# Early failures among randomly oriented single-grain tin joints

## Problem

A large population of tin solder joints carries a constant direct current. Each joint is modelled as one tetragonal grain, and the $c$ axes of the population are distributed uniformly over the sphere. Tin migrates away from the cathode interface, which supplies no tin in return. A joint counts as failed when the tin lost there, averaged over the interface, reaches a thickness $\delta$.

The diffusivity is $D_c$ along the $c$ axis and $D_a$ in every direction normal to it. Here "diffusivity" means $k_BT$ times the atomic mobility. The anisotropy is weak, and its sign is left open: the larger principal value $D_f$ and the smaller one $D_s$ are given, and both assignments are to be worked out.

- **Order I:** $D_c=D_f$ and $D_a=D_s$.
- **Order II:** $D_a=D_f$ and $D_c=D_s$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 400 K | given |
| Current density $j$ | 10⁸ A/m² | given |
| Lost thickness at failure $\delta$ | 1 µm | given |
| Inspection time $t_0$ | 5.4 × 10⁶ s | given |
| Effective charge number, magnitude $Z$ | 15 | assumed |
| Resistivity $\rho$ | 1.5 × 10⁻⁷ V m/A | assumed |
| Larger diffusivity $D_f$ | 3.0 × 10⁻¹⁷ m²/s | assumed |
| Smaller diffusivity $D_s$ | 2.5 × 10⁻¹⁷ m²/s | assumed |

The quantities $Z$ and $\rho$ are taken as isotropic. The electromigration force is the only driving force, and it acts along the joint axis. Temperature and current density stay constant until failure.

For each order, find:

1. the fraction of joints that have failed by $t_0$;
2. the time by which a fraction $p=$ 0.1 has failed;
3. the mean axial diffusivity $\langle D\rangle$, and the fraction that has failed when a joint with this diffusivity fails.

## Solution

### Axial diffusivity of one grain

Let $\mathbf n$ be the unit vector along the joint and $\mathbf c$ the unit vector along the $c$ axis. The diffusivity tensor is

$$\mathsf D=D_a(\mathsf 1-\mathbf c\mathbf c^{\mathsf T})+D_c\,\mathbf c\mathbf c^{\mathsf T}.$$

An axial force produces an axial flux through the component

$$D=\mathbf n^{\mathsf T}\mathsf D\,\mathbf n=D_a+(D_c-D_a)u^2,\qquad u=|\mathbf n\cdot\mathbf c|=|\cos\theta|.$$

### Life of one joint

The force on an atom has the magnitude $f=Ze\rho j$. With $C$ atoms per unit volume, the axial flux is $J=CDf/(k_BT)$. After a time $t$ the lost thickness is $Jt/C=Dft/(k_BT)$. Setting it equal to $\delta$ gives

$$t=\frac{K}{D},\qquad K=\frac{\delta k_BT}{Ze\rho j}.$$

The numbers are

- $k_BT=$ 5.52 × 10⁻²¹ J;
- $f=$ 3.60 × 10⁻¹⁷ J/m, since C · (V m/A) · (A/m²) = J/m;
- $K=$ 1.532 × 10⁻¹⁰ m², since m · J/(J/m) = m².

Dividing $K$ by a diffusivity in m²/s leaves seconds. The shortest and longest lives in the population are therefore, in either order,

- $t_1=K/D_f=$ 5.107 × 10⁶ s;
- $t_2=K/D_s=$ 6.128 × 10⁶ s.

Their ratio is $D_f/D_s=$ 1.20. The inspection time lies between them.

### Distribution of the diffusivity

The axes $\mathbf c$ and $-\mathbf c$ describe the same grain, so one hemisphere suffices. The band between $\theta$ and $\theta+d\theta$ has the solid angle $2\pi\sin\theta\,d\theta$, and the hemisphere has $2\pi$. The probability of the band is $\sin\theta\,d\theta=|du|$. Hence $u$ is uniform between 0 and 1.

**Order I.** Here $D$ rises with $u$. The condition $D>x$ means $u>\sqrt{(x-D_a)/(D_c-D_a)}$, so that

$$P(D>x)=1-\sqrt{\frac{x-D_a}{D_c-D_a}},\qquad D_a<x<D_c.$$

**Order II.** Here $D$ falls with $u$. The condition $D>x$ means $u<\sqrt{(D_a-x)/(D_a-D_c)}$, so that

$$P(D>x)=\sqrt{\frac{D_a-x}{D_a-D_c}},\qquad D_c<x<D_a.$$

### Failure distribution

A joint has failed by time $t$ if $K/D\le t$, that is, if $D\ge K/t$. The equality has probability zero. For $t_1<t<t_2$ the failed fractions are

$$F_{\rm I}(t)=1-\sqrt{\frac{K/t-D_s}{D_f-D_s}},\qquad
F_{\rm II}(t)=\sqrt{\frac{D_f-K/t}{D_f-D_s}}.$$

Both are 0 before $t_1$ and 1 after $t_2$.

### 1. Fraction failed at the inspection

The diffusivity that separates failed from surviving joints is $K/t_0=$ 2.837 × 10⁻¹⁷ m²/s. The reduced variable

$$s=\frac{K/t_0-D_s}{D_f-D_s}$$

has the value 0.674, without a unit. The failed fractions are

- order I: $F_{\rm I}=1-\sqrt{s}=$ 0.179;
- order II: $F_{\rm II}=\sqrt{1-s}=$ 0.571.

Order II has the larger failed fraction at every time between $t_1$ and $t_2$. For $0<s<1$ one has $\sqrt s>s$ and $\sqrt{1-s}>1-s$, hence $1-\sqrt s<1-s<\sqrt{1-s}$.

The start of the distribution shows the difference most directly. Put $t=t_1(1+\varepsilon)$ with small positive $\varepsilon$. Expansion to leading order gives

$$F_{\rm I}\simeq\frac{D_f}{2(D_f-D_s)}\,\varepsilon,\qquad
F_{\rm II}\simeq\sqrt{\frac{D_f}{D_f-D_s}\,\varepsilon}.$$

Order I starts linearly, because the fastest direction is a single axis. Order II starts as a square root, because the fastest directions fill a plane.

### 2. Time to a given failed fraction

Solving $F(t_p)=p$ for the time gives

$$t_{p,\rm I}=\frac{K}{D_s+(D_f-D_s)(1-p)^2},\qquad
t_{p,\rm II}=\frac{K}{D_f-(D_f-D_s)p^2}.$$

Solving for the time turns each failure distribution into a curve $t_p(p)$, plotted here for both orders with $T=$ 400 K, $j=$ 10⁸ A/m², $\delta=$ 1 µm and the assumed values of $Z$, $\rho$, $D_f$ and $D_s$ held fixed. Both curves run from $t_1$ to $t_2$, but order II starts flat and reaches every intermediate failed fraction earlier than order I. The horizontal line at $t_0$ therefore meets the curve of order II at the larger failed fraction, 0.571 against 0.179.

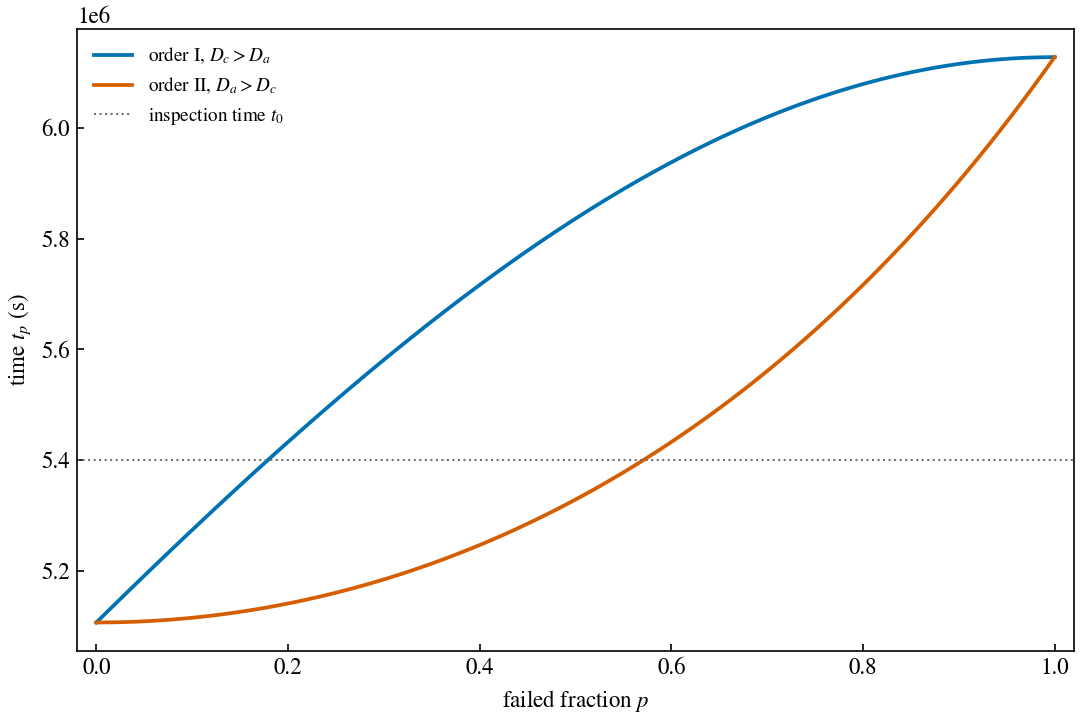

For $p=$ 0.1 the times are

- order I: 5.274 × 10⁶ s;
- order II: 5.115 × 10⁶ s.

### 3. Mean diffusivity

Since $u$ is uniform, $\langle u^2\rangle=\int_0^1u^2\,du=1/3$. In both orders

$$\langle D\rangle=D_a+\frac{D_c-D_a}{3}=\frac{D_c+2D_a}{3}.$$

This is 2.67 × 10⁻¹⁷ m²/s in order I and 2.83 × 10⁻¹⁷ m²/s in order II.

A joint with $D=\langle D\rangle$ has $u=1/\sqrt3$ and fails at $K/\langle D\rangle$. In order I the joints with larger $u$ have failed by then, a fraction $1-1/\sqrt3=$ 0.423. In order II those with smaller $u$ have failed, a fraction $1/\sqrt3=$ 0.577. Neither fraction depends on the principal diffusivities, and neither equals one half.

## Results

| Quantity | Order I, $D_c>D_a$ | Order II, $D_a>D_c$ |
|---|---|---|
| Failed fraction at $t_0$ | 0.179 | 0.571 |
| Time to failed fraction $p$ | 5.274 × 10⁶ s | 5.115 × 10⁶ s |
| Mean diffusivity | 2.67 × 10⁻¹⁷ m²/s | 2.83 × 10⁻¹⁷ m²/s |
| Failed fraction at $K/\langle D\rangle$ | 0.423 | 0.577 |

These values belong to the model with the assumed parameters listed in the problem.